Dear colleague,

The final bond line of a pressed adhesive follows from one property of the cure schedule: the time integral of the reciprocal viscosity up to gelation. I derive this below for two rigid discs, evaluate the integral for an exponentially rising viscosity, and extend it to a benzocyclobutene layer that is slowly heated to 250 °C.

## Premises and conventions

Two rigid, parallel, coaxial discs of radius $R$ are separated by a gap $h(t)$, with $h\ll R$. The lower disc is at rest at $z=0$, and the upper one is at $z=h(t)$. A dot denotes a time derivative, so $\dot h<0$ while the gap closes. I assume the following.

1. The adhesive is an incompressible Newtonian liquid until the gel time $t_g$. Its temperature and degree of cure are uniform, so its viscosity $\eta(t)$ depends on time alone.
2. The liquid does not slip on the discs. Inertia of liquid and discs is neglected, as are surface tension, cure shrinkage and thermal expansion.
3. The gap is filled out to the rim at all times. Expelled liquid exerts no force on the discs, and the pressure $p$, measured relative to ambient, vanishes at $r=R$.
4. The net closing force $F$ carried by the liquid is constant from $t=0$, when the gap is $h_0$.
5. At $t_g$ the adhesive becomes a solid that holds its thickness. The final bond line is therefore $h_f=h(t_g)$.

## Step 1: flow in the gap

Velocities vary over the distance $h$ across the layer and over $R$ along it. For $h\ll R$ the lubrication approximation therefore keeps the viscous term with two derivatives in $z$ and takes $p$ as uniform across the gap. The radial velocity $u$ obeys

$$\eta\,\frac{\partial^2u}{\partial z^2}=\frac{\partial p}{\partial r},\qquad u(r,0)=u(r,h)=0 .$$

Integrating twice and imposing both wall conditions gives

$$u=\frac{1}{2\eta}\frac{\partial p}{\partial r}\,z(z-h).$$

Since $\int_0^h z(z-h)\,dz=-h^3/6$, the outward volume flux per unit length of circumference is

$$q=\int_0^h u\,dz=-\frac{h^3}{12\eta}\frac{\partial p}{\partial r}.$$

## Step 2: conservation of volume

The liquid inside a cylinder of radius $r$ has volume $\pi r^2h$. What this volume loses must leave through the cylinder's side:

$$2\pi r\,q=-\pi r^2\dot h\quad\Longrightarrow\quad q=-\frac{r\dot h}{2}.$$

Equating the two expressions for $q$ yields

$$\frac{\partial p}{\partial r}=\frac{6\eta\dot h}{h^3}\,r .$$

For a closing gap this is negative, so the pressure falls towards the rim. Integration from $r$ to $R$, with $p(R)=0$, gives

$$p(r)=-\frac{3\eta\dot h}{h^3}\,(R^2-r^2).$$

## Step 3: force balance

On a rigid no-slip disc $u=0$ at every $r$. Incompressibility then makes the axial derivative of the axial velocity vanish there, so the normal viscous stress is zero and the liquid pushes on the disc with $p$ alone. Without inertia this push balances $F$:

$$F=\int_0^R p(r)\,2\pi r\,dr=-\frac{6\pi\eta\dot h}{h^3}\int_0^R(R^2-r^2)\,r\,dr .$$

The last integral equals $R^4/4$. Hence

$$F=-\frac{3\pi\eta R^4}{2h^3}\,\dot h .$$

This is Stefan's squeeze-flow law for a filled gap.

## Step 4: the fluidity integral

Solving for $\dot h$ and using the chain rule,

$$\frac{d}{dt}\frac{1}{h^2}=-\frac{2\dot h}{h^3}=\frac{4F}{3\pi R^4}\,\frac{1}{\eta(t)} .$$

The gap has disappeared from the right-hand side, so the equation can be integrated for any viscosity history. From $t=0$ to $t_g$,

$$\boxed{\;\frac{1}{h_f^2}=\frac{1}{h_0^2}+\frac{4F}{3\pi R^4}\,\Phi,\qquad \Phi=\int_0^{t_g}\frac{dt}{\eta(t)}\;}$$

Two cure schedules with the same $\Phi$ leave the same bond line if $F$, $R$ and $h_0$ are equal. Both terms on the right are positive, so $h_f$ lies below $h_0$ and also below $\sqrt{3\pi R^4/(4F\Phi)}$. It approaches the second bound as $h_0$ grows.

## Step 5: exponential thickening

Let the viscosity rise as $\eta=\eta_0e^{t/\tau}$ until gelation. Then

$$\Phi=\frac{1}{\eta_0}\int_0^{t_g}e^{-t/\tau}dt=\frac{\tau}{\eta_0}\left(1-e^{-t_g/\tau}\right)\longrightarrow\frac{\tau}{\eta_0}\quad\text{for } t_g/\tau\to\infty .$$

A distant gel time thus drops out of the result. The bond line tends to a finite thickness, because the total fluidity left in the adhesive is finite:

$$\frac{1}{h_f^2}\to\frac{1}{h_0^2}+\frac{4F\tau}{3\pi R^4\eta_0}.$$

## Step 6: slow heating

During a temperature ramp two effects compete: heat thins the uncured liquid, and cure thickens it. I describe them by a model,

$$\eta=\eta_u(T)\,e^{s},\qquad \frac{ds}{dt}=\frac{1}{\tau(T)},\qquad s(0)=0,$$

where $\eta_u$ is the viscosity without cure and $s$ is a dimensionless cure clock. Gelation occurs at $s=s_g$. At constant temperature $s=t/\tau$, and the exponential law of Step 5 returns.

The temperature rises linearly, $T=T_1+\beta t$, from the value $T_1$ at which the force is applied. For the two material functions I take

$$\eta_u=\eta_1e^{-(T-T_1)/\Delta_v},\qquad \tau=\tau_1e^{-(T-T_1)/\Delta_c}.$$

Here $\Delta_v$ is the temperature rise that lowers the uncured viscosity by a factor $e$, and $\Delta_c$ is the rise that speeds up the cure clock by the same factor. Define

$$\theta=\frac{\Delta_c}{\beta},\qquad m=\frac{\Delta_c}{\Delta_v},\qquad \varepsilon=\frac{\theta}{\tau_1}.$$

Integrating the clock gives

$$s=\frac{1}{\tau_1}\int_0^te^{t'/\theta}dt'=\varepsilon\left(e^{t/\theta}-1\right)\quad\Longrightarrow\quad e^{t/\theta}=1+\frac{s}{\varepsilon}.$$

Setting $s=s_g$ yields the gel time and gel temperature,

$$t_g=\theta\ln\!\left(1+\frac{s_g}{\varepsilon}\right),\qquad T_g=T_1+\Delta_c\ln\!\left(1+\frac{s_g}{\varepsilon}\right).$$

The linear ramp must last at least until $T_g$ for these expressions to apply.

Now change the integration variable in $\Phi$ from $t$ to $s$. With $dt=\tau\,ds$,

$$\Phi=\int_0^{s_g}\frac{\tau}{\eta_u}\,e^{-s}\,ds .$$

Since $(T-T_1)/\Delta_c=t/\theta$ and $(T-T_1)/\Delta_v=mt/\theta$, the ratio in the integrand is

$$\frac{\tau}{\eta_u}=\frac{\tau_1}{\eta_1}e^{(m-1)t/\theta}=\frac{\tau_1}{\eta_1}\left(1+\frac{s}{\varepsilon}\right)^{m-1}.$$

Therefore

$$\Phi=\frac{\tau_1}{\eta_1}\int_0^{s_g}e^{-s}\left(1+\frac{s}{\varepsilon}\right)^{m-1}ds .$$

As $\beta\to0$, $\varepsilon\to\infty$ and the bracket tends to 1. This recovers the constant-temperature value $(\tau_1/\eta_1)(1-e^{-s_g})$.

For $m<1$, cure responds more strongly to temperature than the uncured viscosity does. The bracketed factor is then below 1 for $s>0$ and decreases when $\varepsilon$ decreases. At fixed $s_g$, faster heating therefore lowers $\Phi$ and leaves a thicker bond line.

The viscosity itself passes through a minimum where

$$\frac{d\ln\eta}{dt}=-\frac{m}{\theta}+\frac{e^{t/\theta}}{\tau_1}=0\quad\Longrightarrow\quad e^{t/\theta}=\frac{m}{\varepsilon}.$$

This point lies inside the ramp, before gelation, if $\varepsilon<m<\varepsilon+s_g$. The second derivative of $\ln\eta$ is positive, so it is indeed a minimum.

## Numerical illustration: a benzocyclobutene pair

Take a wafer pair of radius 100 mm with a benzocyclobutene layer of initial thickness 10 µm. A force of 10000 N is applied at 150 °C, and the pair is then heated at 0.02 K/s to 250 °C.

The material parameters are assumed, so the results belong to this model layer:

| Assumed parameter | Value |
|---|---|
| Uncured viscosity at the start, $\eta_1$ | 10 Pa s |
| Cure time constant at the start, $\tau_1$ | 36000 s |
| Temperature scale of cure, $\Delta_c$ | 15 K |
| Temperature scale of viscosity, $\Delta_v$ | 45 K |
| Cure clock at gelation, $s_g$ | 8 |

**Ramp quantities.** These values give $\theta=$ 750 s, $m=$ 0.333 and $\varepsilon=$ 0.0208. The viscosity is lowest at 191.6 °C. Gelation follows at 239.3 °C, after 4460 s. This is below 250 °C, so the ramp formula applies up to gelation, and by premise 5 the remaining heating leaves the bond line unchanged.

**Fluidity integral.** The integral over $s$ equals 0.144, hence $\Phi=$ 517 Pa⁻¹.

**Bond line.** The two contributions to $1/h_f^2$ are

- $1/h_0^2=$ 0.0100 µm⁻²,
- $4F\Phi/(3\pi R^4)=$ 0.0219 µm⁻².

Their sum gives $h_f=$ 5.60 µm.

If the same layer were instead held at 150 °C until $s=s_g$, the exponential law would give $\Phi=$ 3600 Pa⁻¹ and a bond line of 2.48 µm. The ramp leaves the thicker layer, as derived for $m<1$: the heat that thins the adhesive also shortens the time in which it can flow.

The final bond line $h_f$ is plotted against the heating rate $\beta$ for $F=$ 10000 N, $R=$ 100 mm and $h_0=$ 10 µm, with the material parameters of the table and a starting temperature of 150 °C. For slow heating it approaches the value for a layer held at the starting temperature, and it grows steadily as the ramp becomes faster.

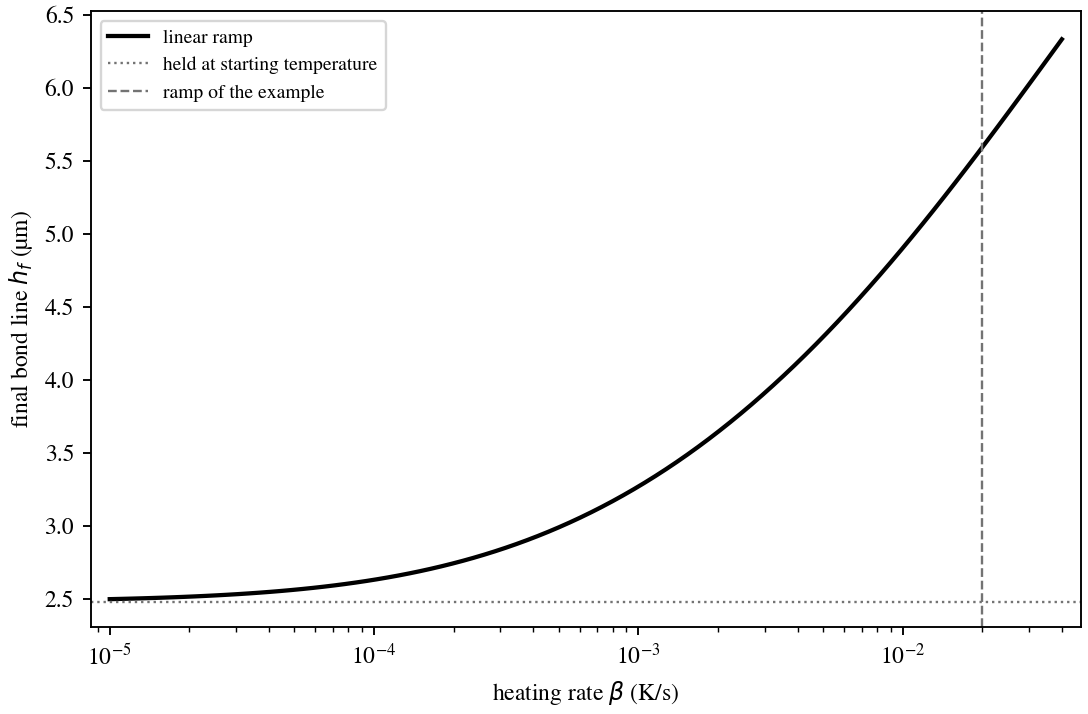

